# The Känzig–Cohen g values of a crystal-field-split ²Π radical

A diatomic radical with one electron or one hole in a pair of π orbitals has a ²Π term. Spin–orbit coupling favours the complex combinations of the pair, which carry angular momentum about the bond. An orthorhombic crystal field favours the real orbitals, which carry none. We derive the g values of the lowest Kramers doublet for any ratio of these two energies, including the admixture of a ²Σ state.

## 1. Premises and conventions

The bond lies along $z$, and $x,y,z$ are the axes of the orthorhombic site. Angular momenta are in units of $\hbar$. The spin components $S_k$ are half the Pauli matrices. The Bohr magneton $\mu_B$ and the free-spin value $g_e$ = 2.0023 are taken positive.

**P1. Orbitals.** The nuclei are fixed. Three real orthonormal orbitals are kept: the π pair $|x\rangle,|y\rangle$ and one σ orbital $|z\rangle$. The Hamiltonian is a sum of one-electron operators in this space.

**P2. Occupation.** The orbitals hold either one electron (case π¹, with Σ state σ¹) or five (case π³, that is σ²π³, with Σ state σ¹π⁴).

**P3. Crystal field.** Without spin–orbit coupling, the states with the unpaired electron in $|x\rangle$, $|y\rangle$, $|z\rangle$ are eigenstates with energies $-D/2$, $+D/2$, $E_\sigma$. The axes are named so that $D\ge0$, and $E_\sigma>0$.

**P4. Orbital moment.** Define matrices $(\Lambda_k)_{ij}=-i\epsilon_{kij}$, so that

$$\Lambda_z|x\rangle=i|y\rangle,\qquad \Lambda_z|y\rangle=-i|x\rangle,\qquad \Lambda_z|z\rangle=0,$$

with cyclic permutations of $x,y,z$. The orbital angular momentum is $\mathbf L=(b\Lambda_x,\,b\Lambda_y,\,l\Lambda_z)$. The factor $l>0$ is its matrix element within the π pair, with $l=1$ for an unreduced moment. The factor $b>0$ is its matrix element between π and σ, taken equal for both π orbitals.

**P5. Spin–orbit coupling.** For one electron it has the axial form

$$h_{so}=\zeta_\parallel\Lambda_zS_z+\zeta_\perp(\Lambda_xS_x+\Lambda_yS_y),$$

with positive constants that obey $\zeta_\perp^2<2\zeta_\parallel E_\sigma$.

**P6. Weak magnetic field.** The Zeeman operator is

$$H_Z=\mu_B\,\mathbf B\cdot\mathbf M,\qquad \mathbf M=\mathbf L+g_e\mathbf S .$$

Its matrix elements are small compared with the distance from the lowest doublet to the next, and it is treated to first order.

**P7. Distant Σ state.** $\zeta_\perp\ll E_\sigma$. This premise is first used in Section 6. No condition is placed on $D/\zeta_\parallel$.

## 2. Five electrons as one hole

Let $|F\rangle$ be the state with all six spin orbitals filled, and let $a_i$ remove an electron from spin orbital $i$. The six states $a_i|F\rangle$ span the five-electron space. The anticommutation rules give

$$\langle F|a_i^\dagger a_m^\dagger a_na_j|F\rangle=\delta_{ij}\delta_{mn}-\delta_{in}\delta_{mj}.$$

A one-electron operator $\hat O=\sum_{mn}O_{mn}a_m^\dagger a_n$ therefore has the elements

$$\langle F|a_i^\dagger\,\hat O\,a_j|F\rangle=\delta_{ij}\operatorname{tr}O-O_{ji}.$$

Its matrix for the hole is $\operatorname{tr}O-O^{\mathsf T}$.

Time reversal $T$ is complex conjugation followed by the spin rotation $U$, with $U|{\uparrow}\rangle=|{\downarrow}\rangle$ and $U|{\downarrow}\rangle=-|{\uparrow}\rangle$. For Hermitian $O$ the transpose equals the complex conjugate, so

$$UO^{\mathsf T}U^\dagger=TOT^{-1}=\pm O,$$

with the upper sign for a time-even and the lower for a time-odd operator. After the change of basis $U$, the hole matrix is $\operatorname{tr}O\mp O$.

- $\mathbf L$ and $\mathbf S$ are odd and traceless. The hole has the same Zeeman operator as an electron.
- $h_{so}$ is even and traceless. It changes sign for the hole.
- The crystal-field energies need no change, because P3 defines them as energies of the whole radical and $U$ does not act on the orbitals.

Both cases are thus one-particle problems. Put $\eta=+1$ for π³ and $\eta=-1$ for π¹. The zero-field Hamiltonian is

$$H_0=\frac D2\big(|y\rangle\langle y|-|x\rangle\langle x|\big)+E_\sigma|z\rangle\langle z|-\eta\,h_{so}.\tag{1}$$

## 3. Reduction to a real 3 × 3 matrix

The rotation through $\pi$ about the bond is $R=\exp[-i\pi(\Lambda_z+S_z)]$. It reverses the $x$ and $y$ components of $\boldsymbol\Lambda$ and $\mathbf S$ and keeps the $z$ components. It commutes with $H_0$, which therefore does not connect states with different eigenvalues of $R$.

The states with $R=+i$ are

$$e_1=|x{\uparrow}\rangle,\qquad e_2=i|y{\uparrow}\rangle,\qquad e_3=|z{\downarrow}\rangle .$$

Their time reverses $f_j=Te_j$ have $R=-i$:

$$f_1=|x{\downarrow}\rangle,\qquad f_2=-i|y{\downarrow}\rangle,\qquad f_3=-|z{\uparrow}\rangle .$$

Write $Q=\Lambda_xS_x+\Lambda_yS_y$. Use P4 together with $S_x|{\uparrow}\rangle=\tfrac12|{\downarrow}\rangle$, $S_y|{\uparrow}\rangle=\tfrac i2|{\downarrow}\rangle$ and their Hermitian conjugates:

$$\Lambda_zS_z\,e_1=\tfrac12e_2,\qquad \Lambda_zS_z\,e_2=\tfrac12e_1,\qquad \Lambda_zS_z\,e_3=0,$$

$$Qe_1=\tfrac12e_3,\qquad Qe_2=-\tfrac12e_3,\qquad Qe_3=\tfrac12(e_1-e_2).$$

In the basis $e_1,e_2,e_3$ the Hamiltonian (1) is

$$H=\frac12\begin{pmatrix}-D&-\eta\zeta_\parallel&-\eta\zeta_\perp\\-\eta\zeta_\parallel&D&\eta\zeta_\perp\\-\eta\zeta_\perp&\eta\zeta_\perp&2E_\sigma\end{pmatrix}.\tag{2}$$

This matrix is real and $H_0$ commutes with $T$, so the basis $f_1,f_2,f_3$ gives the same matrix. Each eigenvalue of $H$ is a Kramers doublet of $H_0$. Let $\varepsilon$ be the lowest eigenvalue and $(u,v,w)$ its real normalised eigenvector. The ground doublet is

$$\begin{aligned}|+\rangle&=u|x{\uparrow}\rangle+iv|y{\uparrow}\rangle+w|z{\downarrow}\rangle,\\|-\rangle&=u|x{\downarrow}\rangle-iv|y{\downarrow}\rangle-w|z{\uparrow}\rangle .\end{aligned}\tag{3}$$

## 4. Zeeman operator within the doublet

By P6 we need the 2 × 2 matrices of $M_x,M_y,M_z$ between the states (3). Symmetry fixes their form.

- $M_z$ commutes with $R$, so it is diagonal. It is time-odd, so its two diagonal elements are opposite.
- $M_x$ and $M_y$ anticommute with $R$, so their diagonal elements vanish.

Three matrix elements remain to be found.

**Field along z.** From P4, $\Lambda_z|+\rangle=v|x{\uparrow}\rangle+iu|y{\uparrow}\rangle$. Hence

$$\langle+|\Lambda_z|+\rangle=2uv,\qquad \langle+|S_z|+\rangle=\tfrac12(u^2+v^2-w^2).$$

**Field along x.** Here

$$\Lambda_x|-\rangle=iw|y{\uparrow}\rangle+v|z{\downarrow}\rangle,\qquad 2S_x|-\rangle=u|x{\uparrow}\rangle-iv|y{\uparrow}\rangle-w|z{\downarrow}\rangle,$$

so that

$$\langle+|\Lambda_x|-\rangle=2vw,\qquad \langle+|S_x|-\rangle=\tfrac12(u^2-v^2-w^2).$$

**Field along y.** Here

$$\Lambda_y|-\rangle=-iw|x{\uparrow}\rangle-iu|z{\downarrow}\rangle,\qquad 2S_y|-\rangle=-iu|x{\uparrow}\rangle-v|y{\uparrow}\rangle-iw|z{\downarrow}\rangle,$$

so that

$$\langle+|\Lambda_y|-\rangle=-2iuw,\qquad \langle+|S_y|-\rangle=-\tfrac i2(u^2-v^2+w^2).$$

Introduce an effective spin $\mathbf s$, equal to half the Pauli matrices in the basis $|+\rangle,|-\rangle$. Its elements are $\langle+|s_z|+\rangle=\langle+|s_x|-\rangle=\tfrac12$ and $\langle+|s_y|-\rangle=-\tfrac i2$. Each $M_k$ is then proportional to $s_k$, and

$$H_{\rm eff}=\mu_B\left(\tilde g_{xx}B_xs_x+\tilde g_{yy}B_ys_y+\tilde g_{zz}B_zs_z\right),$$

$$\begin{aligned}\tilde g_{xx}&=g_e(u^2-v^2-w^2)+4b\,vw,\\\tilde g_{yy}&=g_e(u^2-v^2+w^2)+4b\,uw,\\\tilde g_{zz}&=g_e(u^2+v^2-w^2)+4l\,uv .\end{aligned}\tag{4}$$

The tilde marks values in which P7 has not been used. The principal axes of the g tensor are the site axes.

The Pauli matrices anticommute and square to one, so $H_{\rm eff}^2$ is a multiple of the unit matrix. For a field with direction cosines $n_k$, the two levels are in resonance with frequency $\nu$ when

$$h\nu=\mu_BB\sqrt{\tilde g_{xx}^2n_x^2+\tilde g_{yy}^2n_y^2+\tilde g_{zz}^2n_z^2}.\tag{5}$$

A rotation of the effective spin through $\pi$ about one axis reverses two of the g values and leaves (5) unchanged. All signs below refer to the basis (3).

## 5. The ground doublet

Define

$$E=E_\sigma-\varepsilon,$$

the height of the unmixed Σ level above the ground doublet. The lowest eigenvalue cannot exceed a diagonal element, so $\varepsilon\le-D/2$ and $E\ge E_\sigma>0$.

**Eliminating the σ amplitude.** For any real vector $a=(u,v,w)^{\mathsf T}$, the terms of $a^{\mathsf T}(H-\varepsilon)a$ that contain $w$ are $Ew^2-\eta\zeta_\perp w(u-v)$. Complete the square, with $p=(u,v)^{\mathsf T}$:

$$a^{\mathsf T}(H-\varepsilon)a=p^{\mathsf T}(K-\varepsilon)p+E\left[w-\frac{\eta\zeta_\perp(u-v)}{2E}\right]^2.\tag{6}$$

The matrix $K$ is the π block of (2) together with the leftover term $-\zeta_\perp^2(u-v)^2/4E$. That term lowers both diagonal elements by $\zeta_\perp^2/4E$ and raises the off-diagonal elements by the same amount:

$$K=-\frac{\zeta_\perp^2}{4E}-\frac12\begin{pmatrix}D&\eta\lambda\\\eta\lambda&-D\end{pmatrix},\qquad \lambda=\zeta_\parallel-\eta\,\frac{\zeta_\perp^2}{2E}.\tag{7}$$

This defines $\lambda$, the **effective spin–orbit constant of the π pair**. It is positive by P5 and $E\ge E_\sigma$, and it tends to $\zeta_\parallel$ as $E\to\infty$.

Since $\varepsilon$ is the lowest eigenvalue of $H$, the left side of (6) is non-negative and vanishes on the ground state. The square can be made zero for any $p$ by the choice of $w$. It follows that $K-\varepsilon$ is non-negative, and that both terms on the right vanish on the ground state. So $\varepsilon$ is the lower eigenvalue of $K$, $p$ is its eigenvector, and

$$w=\frac{\eta\zeta_\perp(u-v)}{2E}.\tag{8}$$

**Diagonalising the π pair.** Define a splitting $W$ and a mixing angle $\theta$ by

$$W=\sqrt{\lambda^2+D^2},\qquad \cos2\theta=\frac DW,\qquad \sin2\theta=\frac{\eta\lambda}{W},\qquad |\theta|\le\frac\pi4.\tag{9}$$

Then

$$K=-\frac{\zeta_\perp^2}{4E}-\frac W2\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix}.$$

The last matrix has eigenvalues $\pm1$. By the subtraction formulas for sine and cosine, $(\cos\theta,\sin\theta)$ belongs to $+1$, and hence to the lower eigenvalue of $K$:

$$\varepsilon=-\frac W2-\frac{\zeta_\perp^2}{4E}.\tag{10}$$

Here $E$ and $W$ depend on $\varepsilon$, so (10) is an equation for $\varepsilon$. Any root with $E>0$ makes (6) non-negative with a zero, and is therefore the ground energy. With (8), the normalised eigenvector is

$$(u,v,w)=\frac{(\cos\theta,\ \sin\theta,\ \kappa)}{\sqrt{1+\kappa^2}},\qquad \kappa=\frac{\eta\zeta_\perp}{2E}(\cos\theta-\sin\theta).\tag{11}$$

## 6. The g values

Insert (11) in (4) and use the double-angle formulas:

$$\begin{aligned}\tilde g_{xx}&=\frac{g_e(\cos2\theta-\kappa^2)+4b\kappa\sin\theta}{1+\kappa^2},\\\tilde g_{yy}&=\frac{g_e(\cos2\theta+\kappa^2)+4b\kappa\cos\theta}{1+\kappa^2},\\\tilde g_{zz}&=\frac{g_e(1-\kappa^2)+2l\sin2\theta}{1+\kappa^2}.\end{aligned}\tag{12}$$

From (11),

$$\kappa^2=\frac{\zeta_\perp^2}{4E^2}(1-\sin2\theta)\le\frac{\zeta_\perp^2}{2E^2},$$

which is small by P7. Drop $\kappa^2$ in (12), keep the terms linear in $\kappa$, and define

$$r=\frac{b\,\zeta_\perp}{E}.$$

The linear terms are

$$4b\kappa\sin\theta=2\eta r\sin\theta\,(\cos\theta-\sin\theta)=\eta r(\cos2\theta+\sin2\theta-1),$$

$$4b\kappa\cos\theta=2\eta r\cos\theta\,(\cos\theta-\sin\theta)=\eta r(\cos2\theta-\sin2\theta+1).$$

Substituting (9) gives the **Känzig–Cohen g values**:

$$\boxed{\begin{aligned}g_{xx}&=g_e\frac DW+\eta r\left(\frac{D+\eta\lambda}{W}-1\right),\\g_{yy}&=g_e\frac DW+\eta r\left(\frac{D-\eta\lambda}{W}+1\right),\\g_{zz}&=g_e+2\eta\,l\,\frac\lambda W,\qquad W=\sqrt{\lambda^2+D^2}.\end{aligned}}\tag{13}$$

They hold under P1–P7, with $\eta=+1$ for π³ and $\eta=-1$ for π¹. For $b=1$ and $\zeta_\perp=\zeta_\parallel$, equation (7) gives $r=\lambda/E+\eta\zeta_\perp^2/2E^2$, so $r=\lambda/E$ to the order kept.

**Remainder.** Subtract (13) from (12):

$$\tilde g_{kk}-g_{kk}=-\frac{\kappa^2}{1+\kappa^2}\,(g_{kk}\pm g_e),\tag{14}$$

with the plus sign for $k=x,z$ and the minus sign for $k=y$. The error of (13) is of second order in $\zeta_\perp/E$ at every ratio $\lambda/D$.

**Role of the effective constant.** We have $\partial(D/W)/\partial\lambda=-D\lambda/W^3$. Using $\zeta_\parallel$ in place of $\lambda$ would change $D/W$, to first order in their difference, by

$$-\eta\,\frac{D\lambda\,\zeta_\perp^2}{2EW^3}.$$

When $D$, $\lambda$ and $\zeta_\perp$ are comparable, this is of first order in $\zeta_\perp/E$, like $r$. The second-order accuracy of (13) thus requires the $\lambda$ of (7).

## 7. Limits and consequences

**Origin of the leading terms.** For $\kappa=0$ the two states (3) have orbital parts $\cos\theta\,|x\rangle\pm i\sin\theta\,|y\rangle$. These carry orbital moments $\pm l\sin2\theta$ along the bond, which shift $g_{zz}$ above $g_e$ for π³ and below it for π¹. A transverse field flips the spin without changing the orbital. Its matrix element therefore contains the overlap of the two orbital parts, $\cos2\theta=D/W$, which reduces $g_{xx}$ and $g_{yy}$.

**Axial site, π³.** At $D=0$ the angle is $\theta=\pi/4$ and $\kappa=0$. The doublet has $\Lambda_z+S_z=\pm\tfrac32$, the ²Π$_{3/2}$ level, and

$$(g_{xx},g_{yy},g_{zz})=(0,\ 0,\ g_e+2l).$$

The transverse values vanish because $M_x$ and $M_y$ change $\Lambda_z+S_z$ by one unit, while the two states differ by three. With $l=1$ and $g_e$ rounded to 2, the values are $(0,0,4)$.

**Axial site, π¹.** At $D=0$ the angle is $\theta=-\pi/4$. The doublet has $\Lambda_z+S_z=\mp\tfrac12$, the ²Π$_{1/2}$ level, which does mix with Σ:

$$(g_{xx},g_{yy},g_{zz})=(2r,\ -2r,\ g_e-2l).$$

The transverse values have equal magnitude, so the spectrum (5) is axial. With $l=1$, $g_e$ rounded to 2 and $r\to0$, the values are $(0,0,0)$.

**Strong crystal field.** To first order in $t=\lambda/D$, we have $D/W=1$ and $\lambda/W=t$. Then

$$g_{xx}=g_e+rt,\qquad g_{yy}=g_e+2\eta r-rt,\qquad g_{zz}=g_e+2\eta\,l\,t .$$

For small $t$ the unpaired electron occupies mainly $|x\rangle$. The term $2\eta r$ appears along $y$ and not along $x$, because $\Lambda_y$ connects $|x\rangle$ to $|z\rangle$, while $\Lambda_x|x\rangle=0$. Since $\varepsilon\le-D/2$, we have $E\ge E_\sigma+D/2$. As $D\to\infty$ with the other parameters fixed, both $t$ and $r$ therefore vanish, and all three values tend to the free-spin $g_e$.

**Between the limits.** For $r=0$ the transverse values share the value $g_\perp=g_eD/W$. Eliminating $\lambda/D$ from (13) gives

$$\left(\frac{g_\perp}{g_e}\right)^2+\left(\frac{g_{zz}-g_e}{2l}\right)^2=1.$$

As $D/\lambda$ rises from zero to infinity, the point $(g_\perp,g_{zz})$ moves along a quarter of this ellipse, from $(0,\,g_e+2\eta l)$ to $(g_e,g_e)$.

**Transverse anisotropy.** The sum and difference of the first two lines of (13) are

$$g_{xx}+g_{yy}=2(g_e+\eta r)\frac DW,\qquad g_{yy}-g_{xx}=2\eta r\left(1-\frac{\eta\lambda}{W}\right).\tag{15}$$

The difference is proportional to $r$, so it comes from the Σ state. For π³ with $D>0$ it is positive: the larger transverse value lies along $y$, perpendicular to the π orbital that holds most of the hole.

## 8. Numerical illustration

Two model π³ centres stand for S₂⁻ and Se₂⁻ on an anion site of an alkali iodide. All their parameters are assumed, and the results belong to the model.

- Both centres have $D$ = 100 meV, $E_\sigma$ = 2500 meV, $l$ = 1 and $b$ = 1.
- Both have $\zeta_\parallel=\zeta_\perp=\zeta$, with $\zeta$ = 50 meV for the sulfur-like centre A and $\zeta$ = 200 meV for the selenium-like centre B.
- The microwave frequency is $\nu$ = 9.5 GHz.

The ratios $\zeta/E_\sigma$ that enter P7 are 0.020 and 0.080, and both centres satisfy the inequality of P5. Solve (10) for $\varepsilon$, then evaluate (7), (9) and (11).

| Quantity | Centre A | Centre B |
|---|---|---|
| $\varepsilon$ (meV) | -56.0 | -112.2 |
| $E$ (meV) | 2556 | 2612 |
| $\lambda$ (meV) | 49.5 | 192.3 |
| $W$ (meV) | 111.6 | 216.8 |
| $\lambda/W$ | 0.4437 | 0.8873 |
| $D/W$ | 0.8962 | 0.4613 |
| $r$ | 0.0196 | 0.0766 |
| $\kappa^2$ | 5.3 × 10⁻⁵ | 1.7 × 10⁻⁴ |

The next doublet, the second eigenvalue of (2), lies 112 meV above the ground doublet in A and 216 meV above it in B. The quantum $h\nu$ = 0.0393 meV is less than a thousandth of either gap, in line with P6.

The resonance field along axis $k$ follows from (5) with the values (13), as $B_k=h\nu/\mu_Bg_{kk}$.

| Centre, axis | $g_{kk}$ from (13) | $\tilde g_{kk}$ from (12) | $B_k$ (mT) |
|---|---|---|---|
| A, $x$ | 1.8011 | 1.8009 | 377 |
| A, $y$ | 1.8228 | 1.8228 | 372 |
| A, $z$ | 2.8897 | 2.8895 | 235 |
| B, $x$ | 0.9503 | 0.9498 | 714 |
| B, $y$ | 0.9676 | 0.9678 | 701 |
| B, $z$ | 3.7768 | 3.7759 | 180 |

The two columns of g values differ by the remainder (14), which is below one part in a thousand in every row. In centre B the terms in $r$ contribute 0.027 to $g_{xx}$ and 0.044 to $g_{yy}$. Using $\zeta$ in place of $\lambda$ would lower their common leading term $g_eD/W$ by 0.028.

Both centres have $g_{xx}<g_{yy}<g_e<g_{zz}$, with transverse differences (15) of 0.0218 in A and 0.0173 in B. Centre A has $\lambda<D$ and keeps a fraction $\lambda/W$ = 0.44 of the axial orbital moment of its π pair. Centre B, in the same crystal field, has $\lambda>D$ and keeps 0.89, so each of its g values lies closer to the axial limit $(0,0,g_e+2l)$.

The axial value $g_{zz}$ is compared with the transverse values $g_{xx}$ and $g_{yy}$ in the plot, which follows (13) for π³ as $\zeta$ varies at fixed $D$ = 100 meV, $E_\sigma$ = 2500 meV, $l$ = 1 and $b$ = 1. All three lie near $g_e$ for $\zeta\ll D$; as $\zeta$ passes $D$, $g_{zz}$ rises towards $g_e+2l$, while the transverse values fall towards zero and stay close together. Centres A and B lie on either side of this crossover.

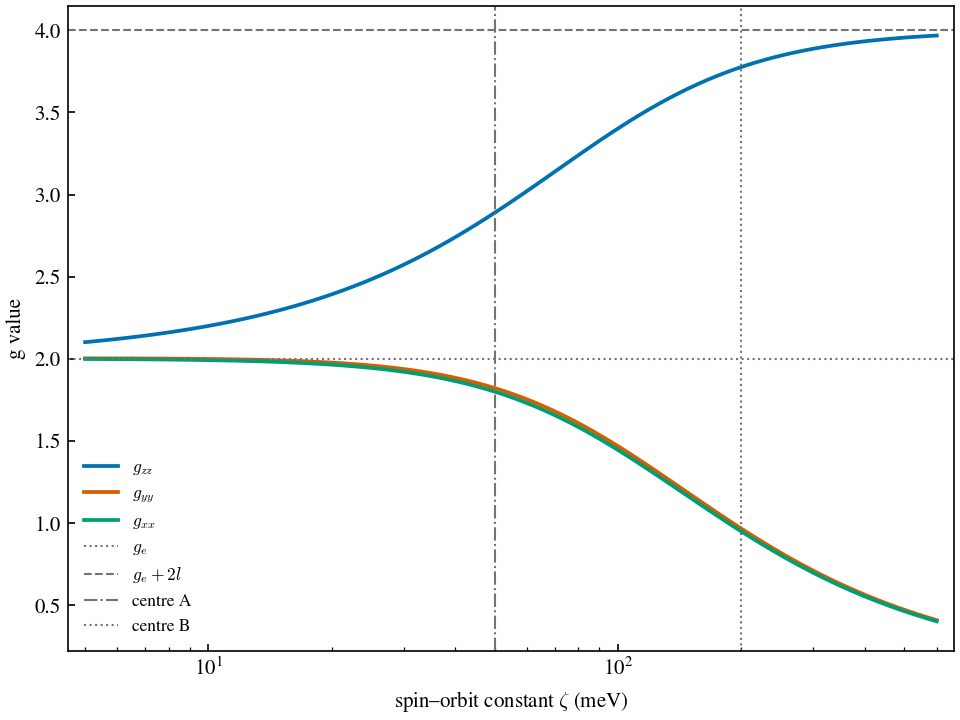

